\section*{Margin comments on the extinction ratio of a Mach--Zehnder modulator with unbalanced arms}

\noindent\textbf{Statement under comment.} Two arm fields reach one output port with amplitudes $A$ and $rA$, where $A>0$ and $0<r<1$. The drive changes their relative phase $\varphi$ and leaves $A$ and $r$ as they are. The largest possible extinction ratio is then
\begin{equation}
\mathrm{ER}_{\max}=\left(\frac{1+r}{1-r}\right)^{2},
\label{eq:fixed}
\end{equation}
whatever the drive voltage.

\paragraph{Beside ``two arm fields''.}
Both fields are monochromatic, have the same frequency and polarisation, and occupy the same guided mode of the output port. They therefore add as complex amplitudes. The time factor is $e^{-i\omega t}$, and $\varphi=0$ denotes the setting at which the two fields are in phase at the port. ``Unbalanced'' refers to the amplitudes. A difference in arm length adds a constant phase at fixed frequency, which this choice of origin absorbs. Each drive setting is held until the fields are steady.

\paragraph{Beside ``extinction ratio''.}
It is the larger output power divided by the smaller one, for two drive settings, at the same port and with the same input power. In decibels it is $10\log_{10}\mathrm{ER}$.

\paragraph{Beside ``largest possible''.}
The step to fill in is a bound on the power over all phases. In units where power is the squared modulus of the amplitude,
\begin{equation}
P(\varphi)=A^{2}\left|1+re^{i\varphi}\right|^{2}
=A^{2}\left(1+r^{2}+2r\cos\varphi\right)
=A^{2}\left[(1-r)^{2}+4r\cos^{2}\frac{\varphi}{2}\right].
\label{eq:power}
\end{equation}
The last form shows that $P\ge A^{2}(1-r)^{2}$, with equality at $\varphi=\pi$. Since $\cos^{2}(\varphi/2)\le 1$, it also shows that $P\le A^{2}(1+r)^{2}$, with equality at $\varphi=0$. The quotient of the two bounds is Eq.~(\ref{eq:fixed}).

\paragraph{Beside ``whatever the drive voltage''.}
The voltage enters Eq.~(\ref{eq:power}) through $\varphi$ alone, so no voltage can exceed the bound. The bound is reached when the two settings have $\varphi=0$ and $\varphi=\pi$, up to multiples of $2\pi$. A smaller swing gives less. For the settings $\varphi=0$ and $\varphi=\pi/2$, for instance, the ratio is $(1+r)^{2}/(1+r^{2})$, which is below 2 because $2r<1+r^{2}$.

\paragraph{Beside ``$r<1$''.}
Equation~(\ref{eq:fixed}) does not change when $r$ is replaced by $1/r$, so dividing the weaker amplitude by the stronger one loses no case. At $r=1$ the dark power is zero and the extinction ratio has no finite value.

\subsection*{The smallest model: two modes}

\paragraph{Why two.}
A single mode with transmission $\tau e^{i\varphi}$ carries the power $\tau^{2}$ at every phase, so its extinction ratio is 1 at fixed $\tau$. Two modes, one per arm, are the fewest that can interfere.

\paragraph{The matrices.}
Let the first component be the driven arm and the second the reference arm. Both couplers divide power equally. With suitable reference planes each is the real unitary matrix $B$, and the arms form the diagonal matrix $D$:
\begin{equation}
B=\frac{1}{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix},\qquad
D=\begin{pmatrix}\tau e^{i\varphi}&0\\0&1\end{pmatrix}.
\end{equation}
The driven arm has amplitude transmission $0<\tau\le1$, and the reference arm is lossless. Unit power enters port 1, so the output amplitudes are
\begin{equation}
BDB\begin{pmatrix}1\\0\end{pmatrix}
=\frac12\begin{pmatrix}\tau e^{i\varphi}+1\\ \tau e^{i\varphi}-1\end{pmatrix},
\label{eq:out}
\end{equation}
and the output powers are
\begin{equation}
T_{1,2}=\frac{1+\tau^{2}\pm2\tau\cos\varphi}{4},\qquad
T_1+T_2=\frac{1+\tau^{2}}{2}.
\label{eq:ports}
\end{equation}
The sum does not contain $\varphi$. At fixed $\tau$ the drive moves power between the ports, and the missing part $(1-\tau^{2})/2$ is absorbed in the driven arm.

\paragraph{Comparison with the general statement.}
At port 1 the model has $A=1/2$ and $r=\tau$. Its extreme powers are $(1\pm\tau)^{2}/4$, and their quotient is exactly Eq.~(\ref{eq:fixed}). Port 2 has the same two extremes at interchanged phases, hence the same extinction ratio.

\paragraph{Numbers, and a trap with decibels.}
Let the driven arm absorb 3 dB at every setting. Absorption in decibels refers to power, while $r$ is a ratio of amplitudes, so for a loss of $L$ decibels
\begin{equation}
\tau=10^{-L/20}.
\end{equation}
Here $\tau=0.7079$, and Eq.~(\ref{eq:fixed}) gives $\mathrm{ER}=34.2$, or 15.34 dB. Inserting the power ratio $\tau^{2}$ in place of $r$ would give 9.57 dB, which is wrong.

\subsection*{Carrier injection: the ratio moves with the drive}

\paragraph{Beside ``leaves $A$ and $r$ as they are''.}
This premise fails if the injected carriers that shift the phase also absorb. Take a model modulator whose driven arm is lossless without drive and absorbs 3 dB at the phase shift $\pi$. Let $\tau_\pi$ be its amplitude transmission there. The two settings are then
\begin{equation}
(\varphi,\tau)=(0,1)\quad\text{and}\quad(\varphi,\tau)=(\pi,\tau_\pi).
\end{equation}
The powers contain $\cos\varphi$, so the sign of the phase shift is immaterial and $\varphi\ge0$ denotes its magnitude.

\paragraph{The bound with two ratios.}
Let the reference amplitude stay at $A$, and let the driven amplitude be $r_{\mathrm b}A$ in the bright setting and $r_{\mathrm d}A$ in the dark one, with $r_{\mathrm d}\ne1$. The triangle inequality gives a bright amplitude of at most $A(1+r_{\mathrm b})$ and a dark amplitude of at least $A|1-r_{\mathrm d}|$. Hence
\begin{equation}
\mathrm{ER}\le\left(\frac{1+r_{\mathrm b}}{1-r_{\mathrm d}}\right)^{2},
\label{eq:two}
\end{equation}
with equality for the phases $0$ and $\pi$. Equation~(\ref{eq:fixed}) is the case $r_{\mathrm b}=r_{\mathrm d}=r$.

\paragraph{Port 1, bright without drive.}
Now $r_{\mathrm b}=1$ and $r_{\mathrm d}=\tau_\pi$, so that
\begin{equation}
\mathrm{ER}_1=\frac{4}{(1-\tau_\pi)^{2}}.
\label{eq:inj}
\end{equation}
The result is 46.9, or 16.71 dB. It exceeds the fixed-loss value by the factor $4/(1+\tau_\pi)^{2}$, which is 1.37 dB. The dark power is the same in both cases. The gain comes from the bright setting, where the arm no longer absorbs.

Loss that appears only with the drive leaves a higher extinction ratio at port 1 than the same loss at every setting, and the gap widens as the loss grows. The figure shows both ratios against the loss $L$ of the driven arm at $\varphi=\pi$, for equal couplers and the settings $\varphi=0$ and $\varphi=\pi$. Both fall with increasing $L$; the vertical line marks the 3 dB of the model.

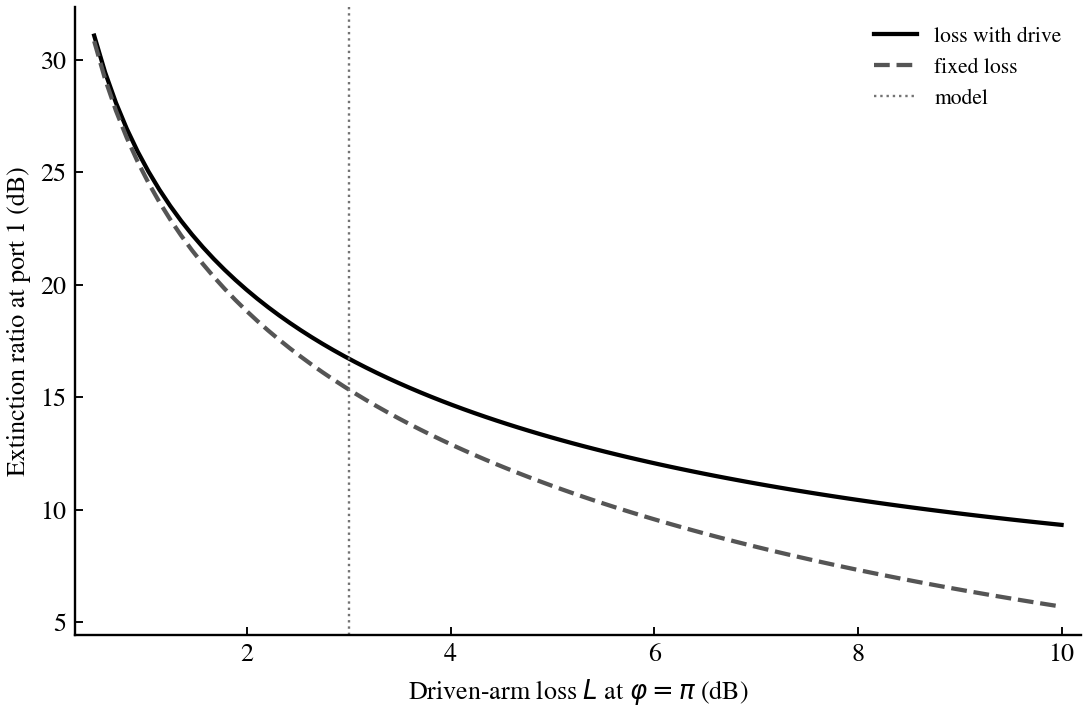

\paragraph{Port 2, dark without drive.}
The same two settings give $T_2=0$ without drive and $T_2=(1+\tau_\pi)^{2}/4$ with it. The arms are balanced when the port is dark, so the extinction ratio has no finite value. The ratio $r$ at the driven setting therefore does not determine the extinction ratio by itself: it also matters which setting is dark.

\begin{center}
\begin{tabular}{lccc}
\hline
Loss and port & Bright power & Dark power & ER (dB)\\
\hline
Fixed loss, port 1 & 0.729 & 0.0213 & 15.34\\
Fixed loss, port 2 & 0.729 & 0.0213 & 15.34\\
Loss with drive, port 1 & 1 & 0.0213 & 16.71\\
Loss with drive, port 2 & 0.729 & 0 & not finite\\
\hline
\end{tabular}
\end{center}

\paragraph{Reading the loss back from the extinction ratio.}
Solving Eq.~(\ref{eq:fixed}) for the ratio gives $r=(\sqrt{\mathrm{ER}}-1)/(\sqrt{\mathrm{ER}}+1)$. If the value from Eq.~(\ref{eq:inj}) is put in, the outcome is
\begin{equation}
r_{\mathrm{app}}=\frac{1+\tau_\pi}{3-\tau_\pi},\qquad
r_{\mathrm{app}}-\tau_\pi=\frac{(1-\tau_\pi)^{2}}{3-\tau_\pi}>0.
\end{equation}
The apparent transmission is too high. The loss inferred for the model is 2.56 dB instead of 3 dB. The formula that fits port 1 is $\tau_\pi=1-2/\sqrt{\mathrm{ER}_1}$.

\subsection*{Is the darkest setting at $\pi$?}

\paragraph{A loss law between the two settings.}
At fixed $r$ the minimum lies at $\varphi=\pi$. With absorption that grows during the phase shift, this has to be checked. Assume that the loss in decibels is proportional to the phase shift and equals $L$ at $\pi$. Then
\begin{equation}
\tau(\varphi)=e^{-\kappa\varphi},\qquad \kappa=\frac{L\ln10}{20\pi},
\end{equation}
and differentiating $T_1$ from Eq.~(\ref{eq:ports}) gives
\begin{equation}
\frac{dT_1}{d\varphi}=-\frac{\tau}{2}\,g(\varphi),\qquad
g(\varphi)=\sin\varphi+\kappa\left(\cos\varphi+\tau\right).
\label{eq:slope}
\end{equation}

\paragraph{Where the slope vanishes.}
For $0\le\varphi\le\pi/2$ the function $g$ is positive. Between $\pi/2$ and $\pi$ its derivative $\cos\varphi-\kappa\sin\varphi-\kappa^{2}\tau$ is negative, and at the end $g(\pi)=-\kappa(1-\tau_\pi)<0$. So $g$ has one zero $\varphi_*$ in this range, and it lies before $\pi$. The power $T_1$ falls up to $\varphi_*$ and rises from there to $\pi$: just before $\pi$, the weaker absorption gains more than the phase error costs.

\paragraph{The size of the shift.}
For the model $\varphi_*=0.9899\,\pi$. Since $T_1\le(1+\tau)^{2}/4\le1$, the brightest setting remains $\varphi=0$. The largest extinction ratio for drives between $0$ and $\pi$ is therefore $1/T_1(\varphi_*)$, or 16.75 dB, against 16.71 dB at $\pi$. This maximum depends on the assumed loss law. Equation~(\ref{eq:inj}) needs the two end settings alone.

\subsection*{Moving the imbalance to the bright setting}

\paragraph{An unequal first coupler.}
Let the first coupler send the amplitude $\cos\theta$ into the driven arm and $\sin\theta$ into the reference arm, with $0<\theta<\pi/2$. The second coupler stays equal. At port 1 the amplitudes without drive and at $\pi$ are
\begin{equation}
\frac{\cos\theta+\sin\theta}{\sqrt2}\quad\text{and}\quad
\frac{\sin\theta-\tau_\pi\cos\theta}{\sqrt2}.
\end{equation}
The second one vanishes for $\tan\theta=\tau_\pi$. The driven arm then receives the power fraction $1/(1+\tau_\pi^{2})$, here 0.666, and the bright power is
\begin{equation}
T_{1,\mathrm{bright}}=\frac{(1+\tau_\pi)^{2}}{2(1+\tau_\pi^{2})}
=1-\frac{(1-\tau_\pi)^{2}}{2(1+\tau_\pi^{2})}.
\end{equation}

\paragraph{What it costs.}
The bright power of the model is 0.972, a loss of 0.13 dB, and the dark power at port 1 is zero. The arms are still unbalanced, with the ratio $\tau_\pi$ of weaker to stronger amplitude, but now in the setting without drive. There the imbalance lowers the bright power and leaves the dark power untouched. In Eq.~(\ref{eq:two}) the dark ratio has become $r_{\mathrm d}=1$, the excluded value at which the bound ceases to be finite.